\section*{Dynamic flexoelectric effect: the long-wave assumption}

\subsection*{1. Result and conventions}

Plane transverse acoustic wave in cubic SrTiO$_3$: propagation along $x\parallel[100]$, displacement $u(x,t)$ and polarisation $P(x,t)$ along $[010]$. Primes are $x$-derivatives, dots are time derivatives. SI units.

Premises:
\begin{itemize}
\item Linear, lossless, unbounded crystal.
\item One polar lattice mode. $P$ is the polarisation it carries.
\item Electrostatics. $P$ is perpendicular to $x$ and depends on $x$ alone, so $\nabla\cdot\mathbf P=0$ and the wave has no macroscopic field, $E=0$.
\end{itemize}

The result under study is
\begin{equation}
P=\chi F\,u'',\qquad F=f-\frac{Mc}{\rho}.
\label{eq:result}
\end{equation}
Here $\chi$ is the static lattice susceptibility (SI, $\varepsilon_0$ included), $f$ the static flexocoupling coefficient, $c$ the shear modulus, $\rho$ the density and $M$ the coefficient of the kinetic cross term $M\dot u\dot P$. The dynamic part $-Mc/\rho$ stands in a fixed ratio to the static part $f$, whatever the frequency.

The assumption examined: \emph{the wave is long}, meaning that the lowest power of the wavenumber $q$ is kept in every equation.

\subsection*{2. The Lagrangian before the assumption}

Take two rigid sublattices with masses $m_1,m_2$ per cell, charges $+Z,-Z$, displacements $u_1,u_2$ and cell volume $v_c$. Define
\begin{equation}
u=\tfrac12(u_1+u_2),\qquad P=\frac{Z(u_1-u_2)}{v_c}.
\end{equation}
Then $u_{1,2}=u\pm v_cP/(2Z)$, and the kinetic energy density is
\begin{equation}
T=\tfrac12\rho\dot u^2+M\dot u\dot P+\tfrac12\gamma\dot P^2,
\label{eq:T}
\end{equation}
\begin{equation}
\rho=\frac{m_1+m_2}{v_c},\qquad M=\frac{m_1-m_2}{2Z},\qquad \gamma=\frac{(m_1+m_2)v_c}{4Z^2}.
\label{eq:coeffs}
\end{equation}
The cross term comes together with an inertia $\gamma$ of the polarisation itself.

Potential energy density, with a gradient term $g$:
\begin{equation}
V=\frac{P^2}{2\chi}+\tfrac12 c\,u'^2-fPu''+\tfrac12 g\,P'^2 .
\label{eq:V}
\end{equation}
The Euler--Lagrange equations of $T-V$ are
\begin{align}
M\ddot u+\gamma\ddot P&=-\frac{P}{\chi}+fu''+gP'',\label{eq:P}\\
\rho\ddot u+M\ddot P&=cu''+fP''.\label{eq:u}
\end{align}

\subsection*{3. Where the assumption enters}

It is used twice.

\textbf{First use, in \eqref{eq:P}.} The terms $\gamma\ddot P$ and $gP''$ are dropped, which leaves
\begin{equation}
P=\chi\,(fu''-M\ddot u).
\end{equation}
The polarisation then follows the wave locally and without delay.

\textbf{Second use, in \eqref{eq:u}.} The terms $M\ddot P$ and $fP''$ are dropped, which leaves $\ddot u=(c/\rho)u''$. The sound wave then does not feel the polarisation it carries. Inserting this acceleration gives \eqref{eq:result}.

\textbf{Why this is not the assumption $\gamma=0$.} From \eqref{eq:coeffs},
\begin{equation}
\rho\gamma-M^2=\frac{m_1m_2}{Z^2}>0 .
\label{eq:det}
\end{equation}
This is the determinant of the quadratic form $2T$. With $\gamma=0$ and $M\neq0$ it would be $-M^2<0$, and $T$ could be negative. A cross term therefore requires $\gamma>M^2/\rho$. The inertia is present in the crystal, and it drops out of \eqref{eq:result} because $q$ is small.

\subsection*{4. First correction}

Insert $u=Ue^{i(qx-\omega t)}$ and $P=P_0e^{i(qx-\omega t)}$, and write $D=fq^2-M\omega^2$:
\begin{align}
\left(\frac1\chi+gq^2-\gamma\omega^2\right)P_0&=-D\,U,\label{eq:a}\\
(\rho\omega^2-cq^2)\,U&=D\,P_0.\label{eq:b}
\end{align}
Eliminating the amplitudes gives
\begin{equation}
(\rho\omega^2-cq^2)\left(\frac1\chi+gq^2-\gamma\omega^2\right)=-D^2 .
\label{eq:sec}
\end{equation}

\textbf{Step 1: frequency.} On the acoustic branch $\omega^2=(c/\rho)q^2$ to lowest order, hence $D=Fq^2$ to lowest order. The right side of \eqref{eq:sec} is then $-F^2q^4$, and the second bracket on the left is $1/\chi$. So
\begin{equation}
\omega^2=\frac{c}{\rho}q^2-\frac{\chi F^2}{\rho}q^4+O(q^6).
\label{eq:disp}
\end{equation}
The coupling lowers the frequency at this order.

\textbf{Step 2: driving term.} With \eqref{eq:disp},
\begin{equation}
D=Fq^2\left(1+\frac{\chi MF}{\rho}q^2\right)+O(q^6).
\end{equation}

\textbf{Step 3: response.} To first order in $q^2$, the bracket in \eqref{eq:a} gives
\begin{equation}
\left(\frac1\chi+gq^2-\gamma\omega^2\right)^{-1}=\chi\left[1+\chi\left(\frac{\gamma c}{\rho}-g\right)q^2\right]+O(q^4).
\end{equation}

\textbf{Step 4: product.} Since $u''=-q^2u$, and for $F\neq0$,
\begin{equation}
\boxed{P=\chi F\,(1+\delta)\,u'',\qquad
\delta=\chi q^2\left(\frac{\gamma c}{\rho}+\frac{MF}{\rho}-g\right)+O(q^4)}
\label{eq:delta}
\end{equation}

The three terms are the inertia of $P$, the back-action of $P$ on the sound wave, and the gradient energy. All are of order $q^2$, so a first correction that keeps one of them and omits another is in general incomplete.

\textbf{Special case.} For $m_1=m_2$ the cross term vanishes, $M=0$ and $F=f$. The back-action term drops out of $\delta$; inertia and gradient energy remain.

\subsection*{5. Two consequences}

\textbf{Optical frequency.} At $q=0$, \eqref{eq:u} gives $\rho U=-MP_0$ for the optical mode. Equation \eqref{eq:P} then yields
\begin{equation}
\omega_{\rm TO}^2=\frac{1}{\chi(\gamma-M^2/\rho)} .
\label{eq:TO}
\end{equation}
With $\omega_a^2=(c/\rho)q^2$ and $F=f-Mc/\rho$, the correction becomes
\begin{equation}
\delta=\frac{\omega_a^2}{\omega_{\rm TO}^2}+\frac{\chi Mf}{\rho}q^2-\chi g\,q^2+O(q^4).
\label{eq:delta2}
\end{equation}
The frequency ratio $\omega_a^2/\omega_{\rm TO}^2$ is one part of the correction.

\textbf{Ratio of dynamic to static drive.} In $D$ the two parts stand in the ratio
\begin{equation}
-\frac{M\omega^2}{fq^2}=-\frac{Mc}{\rho f}\left(1-\frac{\chi F^2}{c}q^2\right)+O(q^4).
\label{eq:ratio}
\end{equation}
The frequency independence stated in Section 1 thus belongs to lowest order. It is lost through the dispersion of the sound wave.

\subsection*{6. Size in SrTiO$_3$}

\textbf{Compiled values.} Lattice constant 3.905 \AA{} (room temperature; Zhang 2017). Static dielectric constant 310 (room temperature; Hong 2013). High-frequency dielectric constant 5.2 (temperature not stated; Pishtshev 2010). The lattice part is $\chi=\varepsilon_0(\varepsilon_s-\varepsilon_\infty)$, so $\chi/\varepsilon_0=305$.

\textbf{Two-sublattice model.} Sr and Ti are assumed to move together as sublattice 1, and the three O as sublattice 2. Atomic masses: 87.62, 47.867 and 15.999 amu for Sr, Ti and O. With $v_c=a^3$ the density is 5.12 g/cm$^3$.

\textbf{Assumed parameters.} Effective charge $Z=9\,e$, shear modulus $c=120$ GPa, flexocoupling $f=2$ V, and gradient length $\ell=\sqrt{\chi g}=0.5$ nm. The numbers below are those of this model.

\textbf{Lowest order.} The sound speed $\sqrt{c/\rho}$ is 4.84 km/s. The dynamic term is $Mc/\rho=1.18$ V, which leaves $F=0.819$ V. Equation \eqref{eq:TO} gives $\omega_{\rm TO}/2\pi=2.36$ THz.

\textbf{Correction at a wavelength of 50 nm.} The three terms of \eqref{eq:delta} contribute to $10^4\delta$:
\begin{itemize}
\item inertia: $21.8$
\item back-action: $3.43$
\item gradient energy: $-39.5$
\end{itemize}
The sum is $10^4\delta=-14.2$. The frequency ratio alone, $10^4\omega_a^2/\omega_{\rm TO}^2=16.8$, has the opposite sign. In \eqref{eq:ratio} the relative change $\chi F^2q^2/c$, times $10^4$, is $2.38$.

\textbf{Comparison with the unexpanded equations.} The lower root $\omega^2$ of \eqref{eq:sec}, inserted in \eqref{eq:a}, gives $P_0/U$ and hence $\delta$ without expansion in $q$. In the table $\nu=\sqrt{c/\rho}/\lambda$ is the lowest-order frequency.

\begin{center}
\begin{tabular}{cccc}
$\lambda$ (nm) & $\nu$ (GHz) & $10^4\delta$ from \eqref{eq:delta} & $10^4\delta$ unexpanded\\
\hline
200 & 24.2 & $-0.890$ & $-0.890$\\
50 & 96.9 & $-14.2$ & $-14.2$\\
20 & 242 & $-89.0$ & $-88.4$
\end{tabular}
\end{center}

In the last row the two values of $\delta$ agree within 2 per cent of their size.

\textbf{Where the correction reaches 1 per cent.} Set $|\delta|$ equal to this value in \eqref{eq:delta} and solve for $\lambda=2\pi/q$. The result is $\lambda=18.9$ nm, at a lowest-order frequency of 257 GHz.

\subsection*{7. What fixes the sign}

With the other parameters held, \eqref{eq:delta} changes sign at the gradient length
\begin{equation}
\ell_0=\sqrt{\frac{\chi}{\rho}\,(\gamma c+MF)} ,
\end{equation}
which is 0.400 nm here. For $\ell>\ell_0$ the gradient energy wins and the polarisation falls below \eqref{eq:result}. For $\ell<\ell_0$ it exceeds \eqref{eq:result}.

Stability limits $\ell$ from below. A static wave of amplitudes $U,P_0$ has positive energy for every $q\neq0$ if
\begin{equation}
c\left(\frac1\chi+gq^2\right)>f^2q^2\quad\text{for all }q,
\end{equation}
which is equivalent to $cg\ge f^2$, or $\ell\ge f\sqrt{\chi/c}$ for $f>0$. This bound is 0.300 nm. It lies below $\ell_0$, so stability leaves both signs of $\delta$ open in this model. The assumed $\ell$ lies above $\ell_0$ and gives the negative sign.

The gradient length $\ell$ is varied in the figure, which shows the leading-order $\delta$ of \eqref{eq:delta} at wavelengths of 50 nm and twice that, with $Z=9\,e$, $c=120$ GPa and $f=2$ V held fixed. Both curves cross zero at the same $\ell_0$, and the shorter wave has the larger correction on either side. Between the stability bound and $\ell_0$ the correction is positive; beyond $\ell_0$ it is negative.

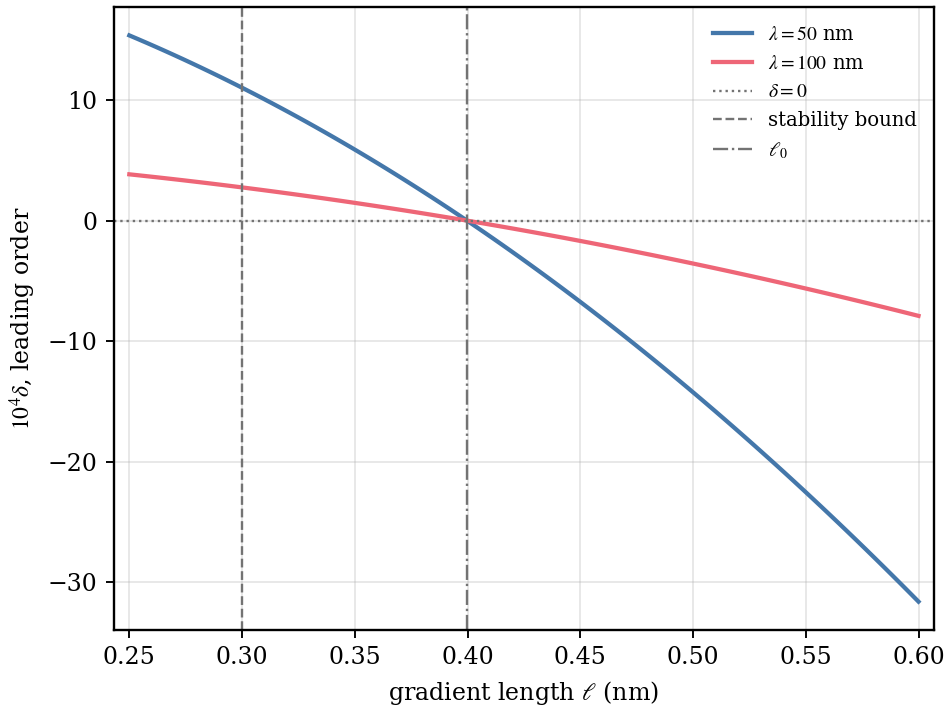

\subsection*{8. Which displacement is meant}

The centre-of-mass displacement is
\begin{equation}
u_c=\frac{m_1u_1+m_2u_2}{m_1+m_2}=u+\frac{M}{\rho}P .
\end{equation}
At lowest order $P_0=-\chi Fq^2U$, so the amplitude of $u_c$ is $U(1-\chi MFq^2/\rho)$. Hence
\begin{equation}
P=\chi F(1+\delta_c)\,u_c'',\qquad \delta_c=\delta+\frac{\chi MF}{\rho}q^2+O(q^4).
\end{equation}

The coefficient $F$ is the same for both displacements, but the correction is not. At 50 nm, $10^4\delta_c=-10.8$ against $10^4\delta=-14.2$. A stated correction to \eqref{eq:result} therefore needs a stated choice of $u$.